## Premises and conventions

A helium-ion-irradiated layer lies in the drift region of a silicon carbide diode, near the anode. It occupies $-d/2<x<d/2$, with the anode on the side of negative $x$. The aim is to replace the layer by a plane that removes the same number of carriers. The premises are:

1. The problem is one-dimensional and steady.
2. Injection is high: the electron and hole densities far exceed the doping and the equilibrium densities, and the charge on the defects is neglected. Neutrality then gives $p=n$.
3. The mobilities $\mu_n$ and $\mu_p$ are constant and have the same values inside the layer and next to it. The Einstein relations $D_n=\mu_nV_T$ and $D_p=\mu_pV_T$ hold, with $V_T=k_BT/q$.
4. Inside the layer, electron–hole pairs recombine at the rate $n/\tau_d$ per unit volume, with a constant lifetime $\tau_d$. Generation is neglected.
5. The density has the same value $n_0$ at both faces.

Current densities count as positive along $+x$, and $q$ is the positive elementary charge. The effective recombination velocity $S$ is defined by

$$
S=\frac{1}{n_0}\int_{-d/2}^{d/2}\frac{n(x)}{\tau_d}\,dx .
$$

Thus $Sn_0$ is the number of pairs lost per unit area and time in the whole layer, supplied through both faces together.

## Step 1: the diffusion equation

With $p=n$, the electron and hole current densities are

$$
J_n=q\mu_n nE+qD_n\frac{dn}{dx},\qquad
J_p=q\mu_p nE-qD_p\frac{dn}{dx}.
$$

Their sum is the total current density $J$. Solving that sum for the field gives

$$
E=\frac{J-q(D_n-D_p)\,dn/dx}{q(\mu_n+\mu_p)n}.
$$

Insert this into $J_n$. The coefficient of $q\,dn/dx$ becomes

$$
D_n-\frac{\mu_n(D_n-D_p)}{\mu_n+\mu_p}
=\frac{\mu_pD_n+\mu_nD_p}{\mu_n+\mu_p}
=\frac{2D_nD_p}{D_n+D_p},
$$

where the last equality uses the Einstein relations. Hence

$$
J_n=\frac{\mu_n}{\mu_n+\mu_p}J+qD\frac{dn}{dx},\qquad
D=\frac{2D_nD_p}{D_n+D_p}.
$$

The constant $D$ is the ambipolar diffusion coefficient. In the steady state, electron continuity reads $dJ_n/dx=qn/\tau_d$. Charge conservation makes $J$ independent of $x$, so its term drops out on differentiation:

$$
D\frac{d^2n}{dx^2}=\frac{n}{\tau_d}.
$$

With the diffusion length $L_d=\sqrt{D\tau_d}$, this is $n''=n/L_d^2$.

## Step 2: the density profile

The general solution is

$$
n(x)=A\cosh\frac{x}{L_d}+B\sinh\frac{x}{L_d}.
$$

Subtracting the two conditions $n(d/2)=n_0$ and $n(-d/2)=n_0$ gives $2B\sinh[d/(2L_d)]=0$. For $d>0$ the hyperbolic sine is nonzero, so $B=0$. Either condition then fixes $A$:

$$
n(x)=n_0\,\frac{\cosh(x/L_d)}{\cosh[d/(2L_d)]}.
$$

The density is lowest at the centre, where it equals $n_0/\cosh[d/(2L_d)]$.

## Step 3: the recombination velocity

Integrating the profile gives

$$
\int_{-d/2}^{d/2}n\,dx
=\frac{n_0}{\cosh[d/(2L_d)]}\,2L_d\sinh\frac{d}{2L_d}
=2n_0L_d\tanh\frac{d}{2L_d}.
$$

Divide by $n_0\tau_d$ and use $L_d/\tau_d=D/L_d$:

$$
\boxed{S=\frac{2D}{L_d}\tanh\frac{d}{2L_d}}
$$

The fluxes give the same result. The slope at the right face is $n'(d/2)=(n_0/L_d)\tanh[d/(2L_d)]$, and the slope at the left face is its negative. Therefore

$$
D\left[n'(d/2)-n'(-d/2)\right]=Sn_0 .
$$

Each face supplies half of the diffusive inflow, $Sn_0/2$.

## Step 4: the equivalent sheet

Electron current and density are continuous at each face. Since the mobilities are also equal on both sides of a face, the expression for $J_n$ makes $dn/dx$ continuous there. The regions outside the layer therefore obey

$$
D\left(n'_{\text{right}}-n'_{\text{left}}\right)=Sn_0,
\qquad
J_{n,\text{right}}-J_{n,\text{left}}=qSn_0 .
$$

These are the conditions at a sheet with density $n_0$ and recombination velocity $S$. To make the replacement, remove the layer and join its two faces at the sheet. The hole current falls by $qSn_0$ from left to right, because the total current is constant.

If the face densities are instead $n_1$ and $n_2$, the cosine-hyperbolic coefficient is

$$
A=\frac{n_1+n_2}{2\cosh[d/(2L_d)]}.
$$

The sine-hyperbolic term is odd and integrates to zero. The total loss is then $S(n_1+n_2)/2$, with the same $S$. A sheet with a single density cannot reproduce the difference $n_2-n_1$, which is why premise 5 is needed for the complete replacement.

## Step 5: thin and thick layers

Let $u=d/(2L_d)$. Since $D/L_d^2=1/\tau_d$, the result can be written as

$$
S=\frac{d}{\tau_d}\,\frac{\tanh u}{u}.
$$

**Thin layer.** As $u\to0$, the expansion $\tanh u=u-u^3/3+\cdots$ gives

$$
S=\frac{d}{\tau_d}\left(1-\frac{d^2}{12L_d^2}+\cdots\right)
\longrightarrow\frac{d}{\tau_d}.
$$

The density is then uniform to leading order, and the whole thickness recombines at the rate $n_0/\tau_d$.

**Thick layer.** As $u\to\infty$, $\tanh u\to1$, so

$$
S\longrightarrow\frac{2D}{L_d}=2\sqrt{\frac{D}{\tau_d}} .
$$

Supply by diffusion through the two faces now sets the loss. Halving the lifetime doubles $S$ in the thin limit but multiplies it by $\sqrt2$ in the thick limit.

Both limiting expressions are upper bounds for every finite $d>0$. First, $\tanh u<1$. Second, $u-\tanh u$ vanishes at $u=0$ and has the derivative $\tanh^2u$, which is positive for $u>0$; hence $\tanh u<u$.

The benefit of additional thickness at fixed $D$ and $\tau_d$ follows by differentiation:

$$
\frac{\partial S}{\partial d}
=\frac{1}{\tau_d}\,\frac{1}{\cosh^2[d/(2L_d)]}.
$$

The first increment of thickness contributes $1/\tau_d$ per unit thickness. Later increments contribute less, because the centre of the layer is depleted of carriers.

## Numerical illustration

Consider a model of a helium-ion-irradiated layer 2000 nm thick near a SiC anode. The following parameters are assumed:

| Assumed parameter | Value |
|---|---:|
| Electron diffusion coefficient $D_n$ | 20 cm²/s |
| Hole diffusion coefficient $D_p$ | 2.5 cm²/s |
| Lifetime in the layer $\tau_d$ | 2 × 10⁻⁹ s |
| Density at both faces $n_0$ | 10¹⁶ cm⁻³ |
| Doping of the drift region | 10¹⁴ cm⁻³ |

The ambipolar coefficient is $D=2D_nD_p/(D_n+D_p)=$ 4.44 cm²/s. The diffusion length is $L_d=\sqrt{D\tau_d}=$ 943 nm, so $d/(2L_d)=$ 1.06.

The centre density is 6.18 × 10¹⁵ cm⁻³. It is 62 times the assumed doping, in keeping with the high-injection premise.

| Expression | Velocity |
|---|---:|
| Full result, $(2D/L_d)\tanh[d/(2L_d)]$ | 7.41 × 10⁴ cm/s |
| Thin-layer limit, $d/\tau_d$ | 1.00 × 10⁵ cm/s |
| Thick-layer limit, $2D/L_d$ | 9.43 × 10⁴ cm/s |

The thin-layer expression exceeds the full result by 35 %, and the thick-layer expression exceeds it by 27 %. This model layer therefore calls for the full formula if errors of that size matter.

The recombination velocity $S$ is plotted against the layer thickness $d$, together with its two limits, for fixed $D=$ 4.44 cm²/s and $\tau_d=$ 2 × 10⁻⁹ s. The full result follows the thin-layer line at small $d$ and levels off towards the thick-layer value. The two limits cross at $d=2L_d=$ 1890 nm, where the full result lies furthest below the lower of them.

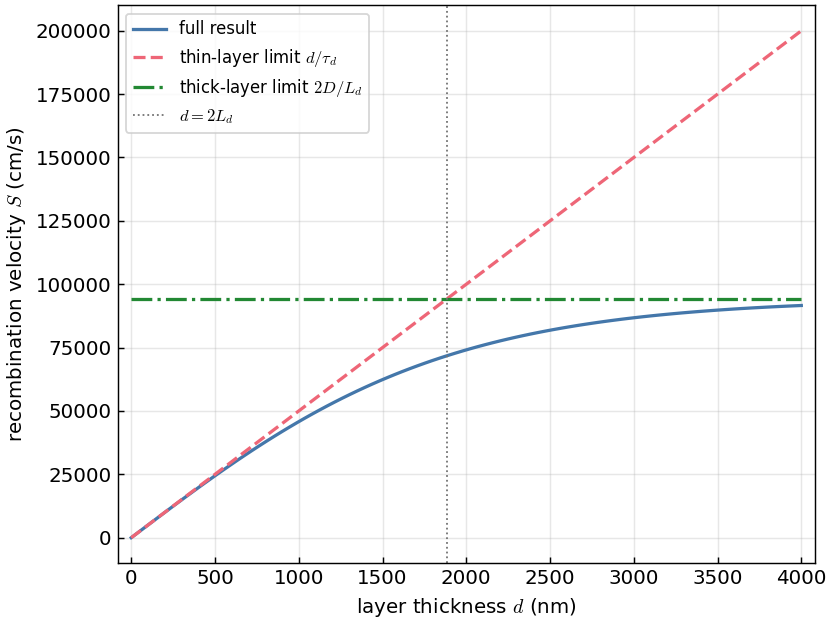

The recombination current density is $qSn_0=$ 119 A/cm². This is the amount by which the electron current density rises, and the hole current density falls, from the anode side of the layer to its other side. These values belong to the model with the assumed parameters.